Electrons in a Kane band, parameters close to InAs, 250 K. I had just worked out how often a 17 meV carrier absorbs a polar optical phonon: $1.54\times10^{12}$ times per second. Then I plotted the momentum relaxation rates, leaving out the neutral impurities, which would swamp everything else. At 17 meV the dashed curve is on its low shelf, well under my number. Where did the rest of the collisions go?

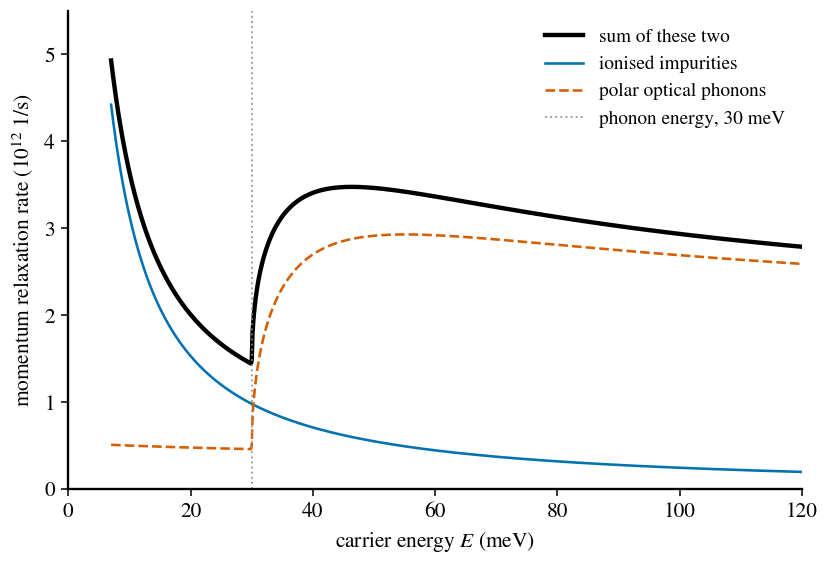

They happen, but they must be poor at destroying momentum. Two ways to price a collision, with $\theta$ the deflection angle and $k$, $k'$ the wave numbers before and after:

- Direction only, $1-\langle\cos\theta\rangle$. The mean cosine is 0.40, so $1.54\times0.60=0.92$.
- Forward momentum actually lost, $1-(k'/k)\langle\cos\theta\rangle$. Absorption lifts the carrier from 17 to 47 meV, which makes $k'/k=1.72$ in this band. So $1.54\times(1-1.72\times0.40)=0.48$.

Both in $10^{12}$ 1/s. Put a ruler across at each height: only one meets the shelf.

So the factor $k'/k$ is no decoration. A carrier that absorbs a phonon and carries straight on has $1-1.72=-0.72$: it comes out with *more* forward momentum than it had, and enters the relaxation rate with a minus sign. Polar coupling favours small momentum transfer, so such forward events weigh heavily. The shelf is what survives the cancellation.

Now the same weight to the right of the dotted line, where emission opens. Just above threshold the carrier gives up nearly all its kinetic energy, so $k'\to0$ and the weight goes to 1, whatever the angle. Every emission there costs the full forward momentum. The onset then simply counts final states, which grow from zero in proportion to $k'$, i.e. as the square root of the energy left over. That is the dashed curve's near-vertical start and quick bend.

Note to self: absorption gets a discount, emission at threshold pays full price.

Time and hardware: the calculation behind this took 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
